# Why does the K fluorescence yield pass one half near Ga and Ge?

**Question.** A hole in the 1s shell can be filled with emission of an X-ray photon or with ejection of an Auger electron. I would like to derive the radiative rate, with its factor $Z^4$ and its prefactor, and then the yield $\omega_K=Z^4/(Z^4+a)$. Why does a full 2p shell count three times and not six? And if I assume $a$ = 10⁶, on which side of one half do Zn, Ga and Ge lie?

**Answer.** The model has these premises: nonrelativistic hydrogenic orbitals of the bare nuclear charge $Z$, a fixed nucleus, the same orbitals before and after the decay, and electric dipole emission. Electrons that fill the hole or leave the atom come from a full $n=2$ shell. Formulas are in SI units unless stated otherwise, $m$ is the electron mass, $\Gamma$ is a decay rate in s$^{-1}$, and $\hbar\Gamma$ is the corresponding energy width (full width at half maximum).

## Problem 1: the dipole matrix element

*Find $|\langle 1s|\mathbf r|2p\,m\rangle|^2$, summed over the three components of $\mathbf r$.*

**Solution.** With $\rho=Zr/a_0$ the radial functions are

$$R_{10}=2\left(\frac{Z}{a_0}\right)^{3/2}e^{-\rho},\qquad R_{21}=\frac{1}{2\sqrt6}\left(\frac{Z}{a_0}\right)^{3/2}\rho\,e^{-\rho/2}.$$

The radial integral is

$$\mathcal R=\int_0^\infty R_{10}R_{21}\,r^3dr=\frac{a_0}{Z}\frac{1}{\sqrt6}\int_0^\infty\rho^4e^{-3\rho/2}d\rho=\frac{a_0}{Z}\frac{4!}{\sqrt6}\left(\frac23\right)^5 .$$

For $m=0$ only the $z$ component survives, and its angular factor is $1/\sqrt3$. For $m=\pm1$ the $x$ and $y$ components each have an angular factor of squared modulus $1/6$. The sum is therefore $1/3$ for every $m$:

$$|\langle 1s|\mathbf r|2p\,m\rangle|^2=\frac{\mathcal R^2}{3}=2^5\left(\frac23\right)^{10}\frac{a_0^2}{Z^2}.$$

## Problem 2: the rate for one electron

*One electron is in 2p and the 1s shell is empty. Find the emission rate $\gamma$.*

**Solution.** The coupling is $e\,\mathbf r\cdot\mathbf E$. In a quantisation volume $V$, one-photon emission into a mode brings the field amplitude $\sqrt{\hbar\omega/(2\epsilon_0V)}$. Per polarisation and solid angle there are $V\omega^2/(8\pi^3c^3\hbar)$ modes per unit energy. Fermi's golden rule gives, for polarisation $\boldsymbol\varepsilon$ and with $\mathbf r_{fi}=\langle 1s|\mathbf r|2p\,m\rangle$,

$$\frac{d\gamma}{d\Omega}=\frac{e^2\omega^3}{8\pi^2\epsilon_0\hbar c^3}\,|\boldsymbol\varepsilon^*\cdot\mathbf r_{fi}|^2=\frac{\alpha\omega^3}{2\pi c^2}\,|\boldsymbol\varepsilon^*\cdot\mathbf r_{fi}|^2 .$$

The sum over both polarisations and the integral over directions replace the squared product by $(8\pi/3)|\mathbf r_{fi}|^2$, so that

$$\gamma=\frac{4\alpha\omega^3}{3c^2}\,|\mathbf r_{fi}|^2 .$$

The hydrogenic levels give $\hbar\omega=\tfrac38Z^2\alpha^2mc^2$, and $a_0=\hbar/(\alpha mc)$. The cube of the frequency contributes $Z^6$ and the matrix element $Z^{-2}$. The numerical factors combine as

$$\frac43\left(\frac38\right)^3 2^5\left(\frac23\right)^{10}=\left(\frac32\right)^2\left(\frac23\right)^{10}=\left(\frac23\right)^8 .$$

Hence

$$\gamma=\gamma_1Z^4,\qquad \gamma_1=\left(\frac23\right)^8\alpha^5\,\frac{mc^2}{\hbar},$$

with $\gamma_1$ = 6.27 × 10⁸ s$^{-1}$.

## Problem 3: one K hole below a full 2p shell

*The 2p shell holds six electrons and one 1s electron is missing. Find the radiative rate $\Gamma_R$.*

**Solution.** The initial state is a determinant with a hole in $1s\sigma$. A final state has its hole in $2p\,m\sigma'$ instead. Between two such determinants the dipole operator reduces, up to a sign, to one orbital element,

$$\langle 1s\,\sigma|\mathbf r|2p\,m\,\sigma'\rangle=\delta_{\sigma\sigma'}\langle 1s|\mathbf r|2p\,m\rangle .$$

The operator does not act on spin, so the three 2p electrons with the spin of the missing electron can fill the hole, and the other three cannot. The three final states are orthogonal, so their rates add. By Problem 1 each rate equals $\gamma$:

$$\Gamma_R=3\gamma=3\gamma_1Z^4 .$$

## Problem 4: the Auger rate does not depend on $Z$

*One $n=2$ electron fills the hole and another leaves the atom. Show that the rate $\Gamma_A$ is the same for every $Z$ in this model.*

**Solution.** Use atomic units and take the Coulomb repulsion $1/r_{12}$ to first order. The ejected electron has the energy

$$E=Z^2\left(\frac12-\frac18-\frac18\right)=\frac{Z^2}{4}.$$

Let $\varphi$ denote the orbitals for $Z=1$. Bound orbitals scale as $\psi(\mathbf r)=Z^{3/2}\varphi(Z\mathbf r)$. Continuum orbitals are normalised to $\delta(E-E')$. With $E=Z^2\epsilon$ this equals $Z^{-2}\delta(\epsilon-\epsilon')$, which removes one power of $Z$ from the amplitude:

$$\psi_E(\mathbf r)=Z^{1/2}\varphi_\epsilon(Z\mathbf r).$$

The matrix element

$$M=\iint\psi_{1s}^*(\mathbf r_1)\,\psi_E^*(\mathbf r_2)\,\frac{1}{r_{12}}\,\psi_{2l}(\mathbf r_1)\,\psi_{2l'}(\mathbf r_2)\,d^3r_1\,d^3r_2$$

contains three bound orbitals, one continuum orbital, the repulsion and two volume elements. Substituting $\mathbf s=Z\mathbf r$ gives the total power

$$3\cdot\frac32+\frac12+1-6=0 .$$

The exchange element has the same power. The $n=2$ shell is full for every $Z$ considered, so the list of channels is also the same. The golden rule, $\Gamma_A=2\pi\sum|M|^2$ in these units, then gives a rate independent of $Z$.

## Problem 5: the fluorescence yield

*Find the probability $\omega_K$ that the hole decays by photon emission, and the slope of $\omega_K$ where it equals one half.*

**Solution.** The hole survives to time $t$ with probability $e^{-(\Gamma_R+\Gamma_A)t}$. Therefore

$$\omega_K=\int_0^\infty\Gamma_R\,e^{-(\Gamma_R+\Gamma_A)t}dt=\frac{\Gamma_R}{\Gamma_R+\Gamma_A}.$$

Dividing numerator and denominator by $3\gamma_1$ gives

$$\boxed{\;\omega_K=\frac{Z^4}{Z^4+a},\qquad a=\frac{\Gamma_A}{3\gamma_1}\;}$$

The yield is one half where the two rates are equal, at $Z_\times=a^{1/4}$. Treating $Z$ as continuous,

$$Z\frac{d\omega_K}{dZ}=4\,\omega_K(1-\omega_K),$$

so the slope at the crossover is $1/Z_\times$ per unit of nuclear charge.

## Problem 6: Zn, Ga and Ge

*Take the assumed $a$ = 10⁶. Find the widths and yields for the three elements, and the range of $a$ that puts the crossover between Ga and Ge.*

**Solution.** The assumed $a$ fixes the Auger rate of the model, $\Gamma_A=3\gamma_1a$ = 1.88 × 10¹⁵ s$^{-1}$, or a width $\hbar\Gamma_A$ = 1.24 eV for all three elements. The radiative widths follow from Problem 3 and the yields from Problem 5.

| Element | $Z$ | $\hbar\Gamma_R$ (eV) | $\hbar(\Gamma_R+\Gamma_A)$ (eV) | $\omega_K$ |
|---|---|---|---|---|
| Zn | 30 | 1.00 | 2.24 | 0.448 |
| Ga | 31 | 1.14 | 2.38 | 0.480 |
| Ge | 32 | 1.30 | 2.54 | 0.512 |

The crossover lies at $Z_\times$ = 31.6, between Ga and Ge. In this model Auger decay is the more probable channel in Zn and Ga, and photon emission is the more probable one in Ge. The slope at the crossover is 0.0316 per unit charge, and the step in yield from Ga to Ge, 0.0317, differs from it by 0.4 percent.

The position depends on the assumed parameter. The crossover stays between Ga and Ge if

$$Z_{\rm Ga}^4<a<Z_{\rm Ge}^4,$$

that is, for $a$ between 9.24 × 10⁵ and 1.05 × 10⁶. Lowering $a$ by 7.6 percent moves the crossover to Ga, and raising it by 4.9 percent moves it to Ge.

The spin count of Problem 3 matters here too. At the same Auger rate, counting six 2p electrons instead of three would replace $a$ by $a/2$ and shift the crossover to $Z$ = 26.6, below Zn.

The yield curve for six counted electrons reaches one half at a smaller nuclear charge than the curve for three. The figure shows $\omega_K$ against $Z$ for both counts at the same Auger rate, fixed by the assumed $a$ = 10⁶ for three electrons. The points mark Zn, Ga and Ge on the curve for three, where only Ge lies above one half.

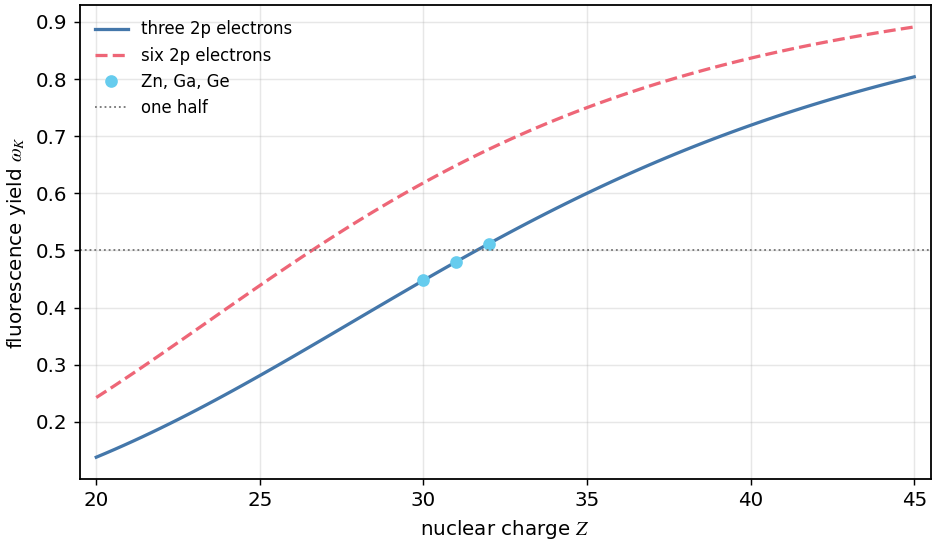

